\section*{Charge transfer from a broadened adsorbate level}

An alkali adatom on a metal gives up part of its valence electron. The charged adatoms act on each other's levels, so the charge per adatom depends on the coverage. The six problems below derive the charge, the level shift and the work function change, join them into one equation, and solve it for a model of K on Al(111).

\subsection*{Conventions and premises}

\begin{itemize}
\item SI units are used, $e>0$ is the elementary charge, and all level energies are electron energies. The temperature is zero.
\item The adatom charge is $qe$. A neutral adatom has one electron in its $s$ level, so $q=1$ means an empty level and $q=0$ a neutral adatom.
\item The metal is a perfect conductor that fills $z<0$, and $z=0$ is its image plane. Its Fermi energy $E_F$ is fixed relative to the potential in its interior. The adatoms are point charges at $z=s$, with vacuum around them.
\item There are $N$ adatoms per unit area. They form a lattice with one adatom per cell, so all carry the same charge.
\item $\Delta\Phi$ is the work function of the covered surface minus that of the clean surface.
\end{itemize}

\subsection*{Problem 1: the charge of a broadened level}

An $s$ level $|a\rangle$ of energy $E_a$ couples to metal states $|k\rangle$ of energy $\varepsilon_k$ through matrix elements $V_k$. For each spin the one-electron Hamiltonian is
\begin{equation}
H=E_a|a\rangle\langle a|+\sum_k\varepsilon_k|k\rangle\langle k|+\sum_k\left(V_k|a\rangle\langle k|+V_k^*|k\rangle\langle a|\right).
\end{equation}
The coupling is flat: $\pi\sum_k|V_k|^2\delta(E-\varepsilon_k)=\Delta$ for $-W<E<W$ and zero outside, with $W\to\infty$. Both spins have the same $E_a$. Find $q$.

\subsubsection*{Solution}

Let $G_{aa}$ and $G_{ka}$ be matrix elements of the resolvent $(\zeta-H)^{-1}$, where $\zeta$ is a complex energy. Taking the elements $\langle a|\dots|a\rangle$ and $\langle k|\dots|a\rangle$ of $(\zeta-H)(\zeta-H)^{-1}=1$ gives
\begin{equation}
(\zeta-E_a)G_{aa}-\sum_kV_kG_{ka}=1,\qquad (\zeta-\varepsilon_k)G_{ka}-V_k^*G_{aa}=0 .
\end{equation}
The second equation gives $G_{ka}$ in terms of $G_{aa}$. Inserted in the first, it yields
\begin{equation}
G_{aa}(\zeta)=\left[\zeta-E_a-\sum_k\frac{|V_k|^2}{\zeta-\varepsilon_k}\right]^{-1}.
\end{equation}
Just above the real axis, $\zeta=E+i0$, the flat coupling turns the sum into
\begin{equation}
\frac{\Delta}{\pi}\int_{-W}^{W}\frac{d\varepsilon}{E+i0-\varepsilon}
=\frac{\Delta}{\pi}\ln\left|\frac{W+E}{W-E}\right|-i\Delta\;\longrightarrow\;-i\Delta .
\end{equation}
The logarithm vanishes as $W\to\infty$ at fixed $E$. The density of states on the adatom, per spin, is therefore
\begin{equation}
\rho_a(E)=-\frac1\pi\,\mathrm{Im}\,G_{aa}(E+i0)=\frac1\pi\,\frac{\Delta}{(E-E_a)^2+\Delta^2}.
\end{equation}
It falls to half its maximum at $E=E_a\pm\Delta$, so $\Delta$ is the half-width at half maximum. Filling the states up to $E_F$ gives the occupation per spin,
\begin{equation}
n=\int_{-\infty}^{E_F}\rho_a(E)\,dE=\frac12-\frac1\pi\arctan\frac{E_a-E_F}{\Delta}.
\end{equation}
The two spins together hold $2n$ electrons, and the neutral adatom holds one. Hence $q=1-2n$, or
\begin{equation}
q=\frac2\pi\arctan\frac{E_a-E_F}{\Delta}.
\label{eq:q}
\end{equation}
A level centred at $E_F$ leaves the adatom neutral. A level that lies $\Delta$ above $E_F$ gives $q=1/2$.

\subsection*{Problem 2: the shift by the neighbours}

An isolated adatom on the same metal has its level at $E_1$. This energy includes the effect of the adatom's own image and of the repulsion within the adatom, and both are taken as independent of $q$. Find $E_a$ in the layer.

\subsubsection*{Solution}

Consider one adatom at lateral position zero. At lateral distance $r$ and height $z>0$, the adatom and its image together produce the potential
\begin{equation}
V(r,z)=\frac{qe}{4\pi\varepsilon_0}\left[\frac1{\sqrt{r^2+(z-s)^2}}-\frac1{\sqrt{r^2+(z+s)^2}}\right].
\label{eq:V}
\end{equation}
This function vanishes at $z=0$ and at infinity, and its one source in the vacuum is the adatom. By the uniqueness theorem of electrostatics it is the potential outside the grounded conductor.

A neighbour at lateral distance $R$ sits at $z=s$. There the first root equals $R$ and the second equals $\sqrt{R^2+4s^2}$. Summing over all neighbours of a chosen adatom gives the lattice sum
\begin{equation}
G(N)=\sum_{R\neq0}\left[\frac1R-\frac1{\sqrt{R^2+4s^2}}\right].
\label{eq:G}
\end{equation}
An electron has charge $-e$, so its energy changes by $-e$ times the summed potential:
\begin{equation}
E_a=E_1-\frac{e^2q\,G(N)}{4\pi\varepsilon_0}.
\label{eq:Ea}
\end{equation}
Positive neighbours pull the level down, and a lower level holds more electrons.

Two properties of $G$ are needed later. For $R\gg s$ a term tends to $2s^2/R^3$, so the sum over a plane converges. Furthermore, each term decreases with $R$, because
\begin{equation}
\frac{d}{dR}\left[\frac1R-\frac1{\sqrt{R^2+4s^2}}\right]=-\frac1{R^2}+\frac{R}{(R^2+4s^2)^{3/2}}<0 .
\end{equation}
If a lattice of given shape is compressed at fixed $s$, every $R$ shrinks. Thus $G$ rises with $N$.

\subsection*{Problem 3: the work function change}

Find $\Delta\Phi$ for a given $q$, first from the charge on the metal surface and then by adding the potentials of all adatoms.

\subsubsection*{Solution}

The surface charge density that one adatom induces follows from the field at $z=0$:
\begin{equation}
\sigma(r)=-\varepsilon_0\left.\frac{\partial V}{\partial z}\right|_{z=0}=-\frac{qe\,s}{2\pi(r^2+s^2)^{3/2}} .
\end{equation}
Its integral over the plane is $-qe$. Averaged over the plane, the layer thus consists of a sheet $+qeN$ at $z=s$ and a sheet $-qeN$ at $z=0$. The field in the metal is zero, so Gauss's law gives the averaged field $-qeN/\varepsilon_0$ between the sheets and zero field beyond $z=s$. The potential outside the layer is therefore higher than in the metal by
\begin{equation}
\Delta V=\frac{qeNs}{\varepsilon_0}.
\label{eq:step}
\end{equation}

The second path averages Eq.~\eqref{eq:V} over the plane at a height $z>s$:
\begin{equation}
\Delta V=\frac{qeN}{2\varepsilon_0}\int_0^\infty\left[\frac{r}{\sqrt{r^2+(z-s)^2}}-\frac{r}{\sqrt{r^2+(z+s)^2}}\right]dr .
\end{equation}
The integral equals $(z+s)-(z-s)=2s$, which reproduces Eq.~\eqref{eq:step}. The height $z$ has dropped out.

The work function is the energy of an electron at rest outside the layer minus $E_F$. The potential step changes the first of these by $-e\,\Delta V$ and leaves $E_F$ in place, so
\begin{equation}
\Delta\Phi=-\frac{e^2q\,sN}{\varepsilon_0}.
\label{eq:phi}
\end{equation}
The distance in this formula is $s$ and not the separation $2s$ of adatom and image. The real negative charge lies on the image plane; the image charge is a device that gives the correct field in $z>0$.

\subsection*{Problem 4: the lattice sum of a hexagonal layer}

The adatoms form a hexagonal lattice with nearest-neighbour distance $a$. Bring $G$ into a form that can be summed.

\subsubsection*{Solution}

A cell has the area $\sqrt3\,a^2/2$, so $N=2/(\sqrt3\,a^2)$. The lattice distances are $R=a\rho$ with $\rho^2=m^2+mn+n^2$ for integers $m$ and $n$. With $u=s/a$,
\begin{equation}
G=\frac{g(u)}{a},\qquad g(u)=\sum_{\rho\neq0}\left[\frac1\rho-\frac1{\sqrt{\rho^2+4u^2}}\right].
\end{equation}
Rotations by $60^\circ$ map the lattice onto itself. The points with $m\geq1$ and $n\geq0$ fill one of six equivalent sectors, and every point other than the origin lies in one sector. The sum is hence six times the sum over that sector.

Terms with $\rho<\rho_c$ are added one by one. Beyond $\rho_c$ the points are replaced by their mean density, $2/\sqrt3$ per unit area in the scaled plane. This tail is
\begin{equation}
\frac{4\pi}{\sqrt3}\int_{\rho_c}^\infty\left[1-\frac{\rho}{\sqrt{\rho^2+4u^2}}\right]d\rho
=\frac{4\pi}{\sqrt3}\left[\sqrt{\rho_c^2+4u^2}-\rho_c\right].
\end{equation}
The working formula is
\begin{equation}
g(u)\simeq6\!\!\sum_{\substack{m\geq1,\;n\geq0\\ \rho<\rho_c}}\left[\frac1\rho-\frac1{\sqrt{\rho^2+4u^2}}\right]+\frac{4\pi}{\sqrt3}\left[\sqrt{\rho_c^2+4u^2}-\rho_c\right].
\label{eq:g}
\end{equation}

\subsection*{Problem 5: self-consistency}

Let $\epsilon=E_1-E_F>0$ and $\kappa=e^2G/(4\pi\varepsilon_0)$. Show that the charge is determined uniquely, find how it responds to $\kappa$, and find where $|\Delta\Phi|$ is stationary as a function of $N$.

\subsubsection*{Solution}

Inserting Eq.~\eqref{eq:Ea} in Eq.~\eqref{eq:q} gives one equation for $q$:
\begin{equation}
q=\frac2\pi\arctan\frac{\epsilon-\kappa q}{\Delta}.
\label{eq:sc}
\end{equation}
The left side rises with $q$ and the right side falls, so there is at most one solution. Let $q_0=(2/\pi)\arctan(\epsilon/\Delta)$ be the charge of an isolated adatom. At $q=0$ the right side is $q_0$ and exceeds the left. At $q=q_0$ the right side is smaller than $q_0$. The solution thus exists and satisfies $0<q<q_0$. Because $q$ is positive, Eq.~\eqref{eq:q} places the level above $E_F$ at every coverage.

Solving Eq.~\eqref{eq:sc} for $\kappa$ avoids an implicit derivative:
\begin{equation}
\kappa=\frac{\epsilon-\Delta\tan(\pi q/2)}{q},\qquad
\frac{d\kappa}{dq}=-\frac1q\left[\kappa+\frac{\pi\Delta}{2\cos^2(\pi q/2)}\right].
\label{eq:inv}
\end{equation}
The derivative is negative. Since $\kappa$ is proportional to $G$, and $G$ rises with $N$, the charge per adatom falls as the layer is compressed.

The work function change contains the product $qN$, in which one factor falls and the other rises. Let $\gamma=d\ln G/d\ln N$. Equation~\eqref{eq:inv} gives
\begin{equation}
\frac{d\ln(qN)}{d\ln N}=1-\frac{\gamma\,\kappa}{\kappa+\pi\Delta/[2\cos^2(\pi q/2)]}.
\end{equation}
The product is stationary where
\begin{equation}
(\gamma-1)\,\kappa=\frac{\pi\Delta}{2\cos^2(\pi q/2)} .
\end{equation}
This requires $\gamma>1$. In a dilute layer each term of $G$ tends to $2s^2/R^3$, so $G\propto N^{3/2}$ and $\gamma\to3/2$. At the same time $\kappa\to0$, so $|\Delta\Phi|$ first grows with $N$. It can turn back once $\kappa$ has become large enough to meet the condition.

Eliminating $q$ from Eqs.~\eqref{eq:Ea} and \eqref{eq:phi} relates the two energies directly:
\begin{equation}
\Delta\Phi=-\frac{4\pi Ns}{G}\,(E_1-E_a).
\label{eq:ratio}
\end{equation}
This relation serves as a check on a numerical solution.

\subsection*{Problem 6: a model of K on Al(111)}

The metal face is a hexagonal net with an assumed spacing $d=0.29$~nm. The adatoms form hexagonal lattices with $a=d\sqrt T$ and $T=12,7,4,3$, so there is one adatom per $T$ surface atoms. The other parameters are also assumed: $s=0.2$~nm, $E_1-E_F=1.5$~eV and $\Delta=0.5$~eV, the same at all four coverages. Find $q$, the level position and $\Delta\Phi$.

\subsubsection*{Solution}

An isolated adatom has the charge $q_0=0.795$ by Eq.~\eqref{eq:q}.

The densest layer, $T=3$, shows the steps. Its lattice constant is $a=0.502$~nm, its density is $N=4.58$~nm$^{-2}$, and $u=s/a=0.398$. Equation~\eqref{eq:g} with $\rho_c=40.5$ gives $g=2.8011$. With $\rho_c=20.5$ it gives $2.8010$, a relative change below $0.001$. The coupling energy is $\kappa=8.03$~eV. Equation~\eqref{eq:sc} then has the root $q=0.170$, and Eq.~\eqref{eq:phi} gives $\Delta\Phi=-2.81$~eV.

The same steps at each coverage give the following table.

\begin{center}
\begin{tabular}{cccccc}
\hline
Coverage $1/T$ & $N$ (nm$^{-2}$) & $\kappa$ (eV) & $q$ & $E_a-E_F$ (eV) & $\Delta\Phi$ (eV)\\
\hline
$1/12$ & $1.14$ & $1.17$ & $0.630$ & $0.761$ & $-2.61$\\
$1/7$ & $1.96$ & $2.52$ & $0.434$ & $0.406$ & $-3.08$\\
$1/4$ & $3.43$ & $5.46$ & $0.239$ & $0.197$ & $-2.97$\\
$1/3$ & $4.58$ & $8.03$ & $0.170$ & $0.137$ & $-2.81$\\
\hline
\end{tabular}
\end{center}

The charge falls from row to row, as Problem 5 requires, and the level sinks towards $E_F$ but stays above it. Among the four layers, the one with coverage $1/7$ has the lowest work function. From there to coverage $1/3$ the charge falls by a larger factor than the density rises, and the work function goes up again.

The work function change passes through a minimum between the coverages $1/7$ and $1/4$. The curve shows $\Delta\Phi$ for hexagonal layers of continuously varied spacing, with $d=0.29$~nm, $s=0.2$~nm, $E_1-E_F=1.5$~eV and $\Delta=0.5$~eV held fixed, and the points are the four layers of the table. For the curve, the lattice sum takes the seven nearest shells of neighbours one by one and replaces the rest by their mean density.

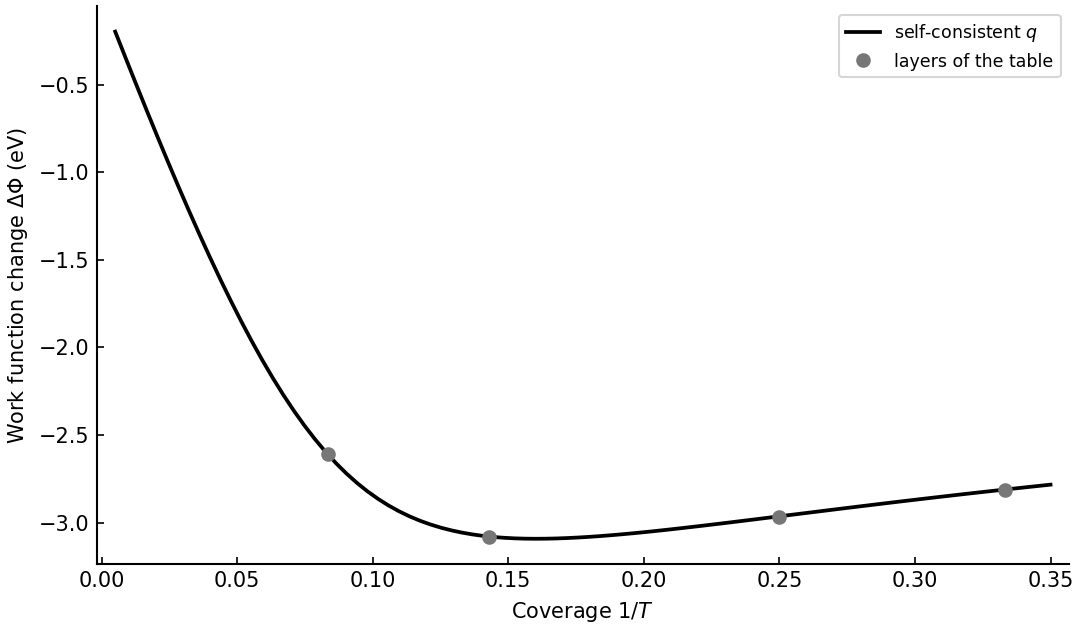

The shift of the level controls the result in the densest layer. If each adatom there kept the isolated charge $q_0$, Eq.~\eqref{eq:phi} would give $-13.2$~eV in place of $-2.81$~eV.

The work function of the clean face does not enter $\Delta\Phi$ once $E_1-E_F$ is given. The numbers belong to the model with its assumed parameters, and they are not measured properties of K on Al(111).